# Imprint life of a release layer whose sites wear at different rates

## The single-rate life

A template carries a release monolayer on sites of equal area. The covered fraction $\theta$ is 1 before the first imprint. The adhesion energy per unit area between template and resist is $\Gamma$, equal to $\Gamma_0$ for the fully coated surface and $\Gamma_b$ for the bare one. The life $N$ is the imprint count $n$, treated as continuous, at which $\Gamma$ reaches a critical value $\Gamma_c$, with $\Gamma_0<\Gamma_c<\Gamma_b$. There are four premises:

1. Adhesion averages by area: $\Gamma=\theta\Gamma_0+(1-\theta)\Gamma_b$.
2. Lost molecules are not replaced, and sites are numerous enough that $\theta$ equals the mean survival probability.
3. A molecule is removed in one imprint with a probability $k$, $0<k<1$, independent of $n$ and of its neighbours.
4. Every site has the same $k$.

Premise 1 fixes the critical coverage $\theta_c$ and its logarithm:

$$L=-\ln\theta_c=\ln\frac{\Gamma_b-\Gamma_0}{\Gamma_b-\Gamma_c}.$$

By premise 3, a molecule survives $n$ imprints with probability $(1-k)^n=e^{-\lambda n}$, where $\lambda=-\ln(1-k)$ is its wear rate. Premises 2 and 4 then give $\theta=e^{-\lambda n}$, so the life is

$$N_0=\frac{L}{\lambda}=\frac{L}{k}\left[1-\frac{k}{2}+O(k^2)\right].$$

For $k\ll1$ this becomes

$$N_0\simeq\frac1k\ln\frac{\Gamma_b-\Gamma_0}{\Gamma_b-\Gamma_c}.$$

## Where the equal-rate premise enters

Premise 4 lets one molecule's survival probability stand for the coverage of the whole layer. Drop it, keep the other three, and give each site its own fixed rate, drawn from a bounded distribution of positive values. Then

$$\theta(n)=\langle e^{-\lambda n}\rangle,$$

where the brackets average over all sites. The critical coverage is unchanged, because it follows from premise 1.

We compare this layer with a uniform one of the same mean rate $\bar\lambda=\langle\lambda\rangle$, so from here on $N_0=L/\bar\lambda$. The exponential is convex, and Jensen's inequality gives $\theta(n)\ge e^{-\bar\lambda n}$. Since $\theta$ decreases with $n$,

$$N\ge N_0.$$

At a fixed mean rate, the single-rate life is therefore a lower bound.

## The first correction

Write $\lambda=\bar\lambda(1+\delta)$, with $\langle\delta\rangle=0$, $\langle\delta^2\rangle=s^2$ and $\langle\delta^3\rangle=m$. Thus $s$ is the relative standard deviation of the rates. With $x=\bar\lambda n$,

$$\theta=e^{-x}\langle e^{-\delta x}\rangle=e^{-x}\left[1+\frac{s^2x^2}{2}-\frac{mx^3}{6}+O(x^4)\right].$$

Taking the logarithm and setting $\theta=\theta_c$ gives

$$L=x-\frac{s^2x^2}{2}+\frac{mx^3}{6}+O(x^4).$$

Insert $x=L+aL^2+bL^3+\dots$ and compare powers of $L$. The second order requires $a=s^2/2$. The third requires $b-s^2a+m/6=0$. Hence

$$\boxed{\frac{N}{N_0}=1+\frac{s^2L}{2}+\left(\frac{s^4}{2}-\frac{m}{6}\right)L^2+O(L^3)}$$

This is an expansion for small $L$ at a fixed distribution. The first relative correction, $s^2L/2$, depends on the distribution through its relative variance. The asymmetry $m$ enters at the next order.

The gain in life comes from the changing population of survivors. Let $\langle\cdot\rangle_n$ be the average over the molecules remaining after $n$ imprints, which weights each site by $e^{-\lambda n}/\theta$. Differentiation gives

$$\frac{d\ln\theta}{dn}=-\langle\lambda\rangle_n,\qquad \frac{d^2\ln\theta}{dn^2}=\langle\lambda^2\rangle_n-\langle\lambda\rangle_n^2\ge0.$$

The survivors' mean rate falls as the fast sites empty. Because $\Gamma_b-\Gamma=\theta(\Gamma_b-\Gamma_0)$, a plot of $\ln[(\Gamma_b-\Gamma)/(\Gamma_b-\Gamma_0)]$ against $n$ has initial slope $-\bar\lambda$ and initial second derivative $\bar\lambda^2s^2$. These two numbers supply $N_0$ and its first correction for a given $L$.

## Size for a phosphonate layer on alumina

We model a phosphonate monolayer on an alumina-coated template with assumed parameters, so the results belong to the model. Take $\Gamma_0$ = 20 mJ/m², $\Gamma_b$ = 200 mJ/m² and the three assumed values of $\Gamma_c$ in the table. The uniform reference layer has an assumed $k$ = 0.0001, which sets $\bar\lambda=-\ln(1-k)$.

Assume two equally abundant kinds of site, weakly and strongly binding, with rates $\bar\lambda(1+s)$ and $\bar\lambda(1-s)$ and $s$ = 0.5. Then $m=0$ and $\theta=e^{-x}\cosh(sx)$. The life without expansion is $N=x/\bar\lambda$, where $x$ solves

$$x-\ln\cosh(sx)=L.$$

| $\Gamma_c$ (mJ/m²) | $L$ | $N_0$ | First correction $s^2L/2$ (%) | Next term $s^4L^2/2$ (%) | Full shift $N/N_0-1$ (%) |
|---|---|---|---|---|---|
| 40 | 0.118 | 1180 | 1.47 | 0.043 | 1.52 |
| 80 | 0.405 | 4050 | 5.07 | 0.51 | 5.61 |
| 140 | 1.10 | 1.10 × 10⁴ | 13.7 | 3.8 | 17.9 |

In the middle row the spread raises the life from 4050 to 4280 imprints. The survivors' mean rate, $\bar\lambda[1-s\tanh(sx)]$, has by then fallen to 89.5% of its initial value. The term $k/2$ dropped in the small-$k$ formula amounts to 0.005%, so the first correction from the spread is 1000 times as large.

The first correction supplies 97% of the full shift in the top row and 77% in the bottom row. A higher critical adhesion lets more of the layer wear away, leaves a larger share of strongly bound survivors, and increases the relative amount by which $N_0$ underestimates the life.

The relative gain in life, $N/N_0-1$, is plotted against $\Gamma_c$ for the two kinds of site, with $s$ = 0.5, $\Gamma_0$ = 20 mJ/m² and $\Gamma_b$ = 200 mJ/m² held fixed. The gain vanishes as $\Gamma_c$ approaches $\Gamma_0$, and near that limit the first correction describes it well. At higher $\Gamma_c$ the first correction falls increasingly short, while adding the next term keeps the expansion close to the full shift over the range shown.

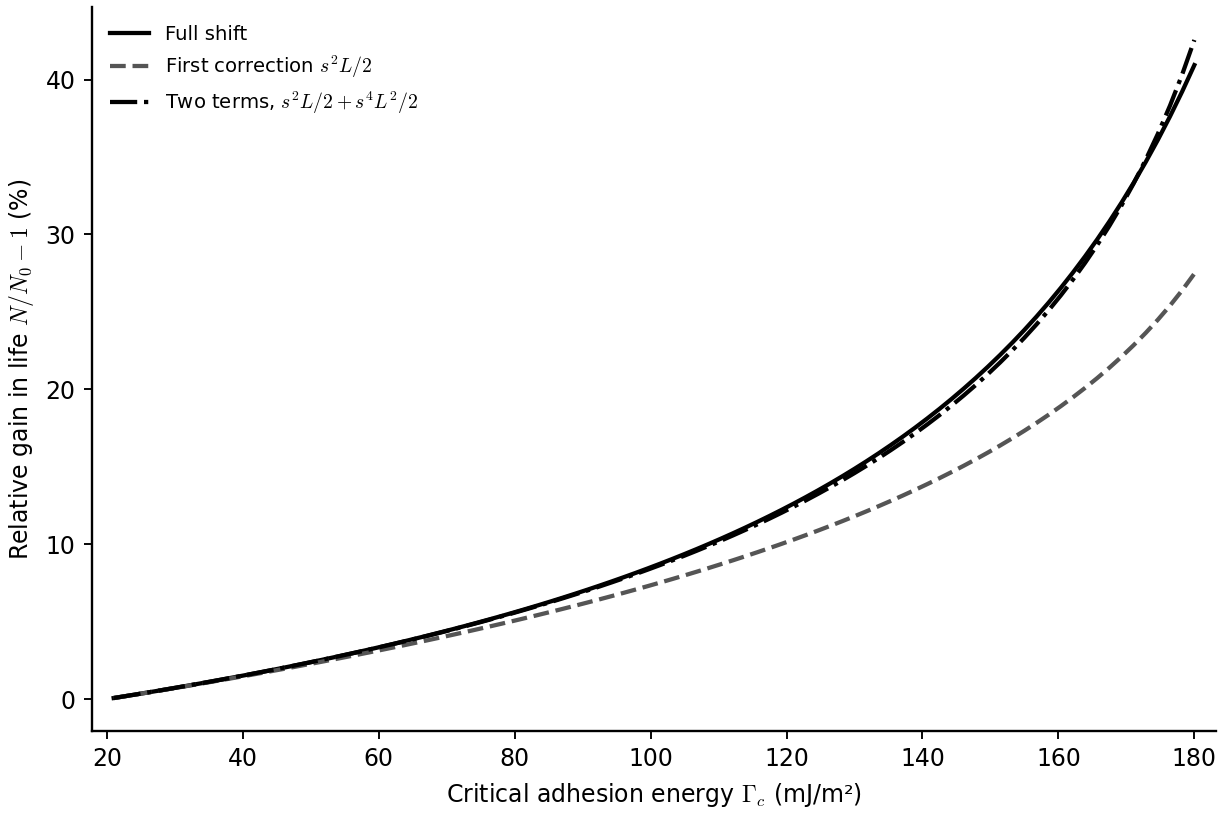

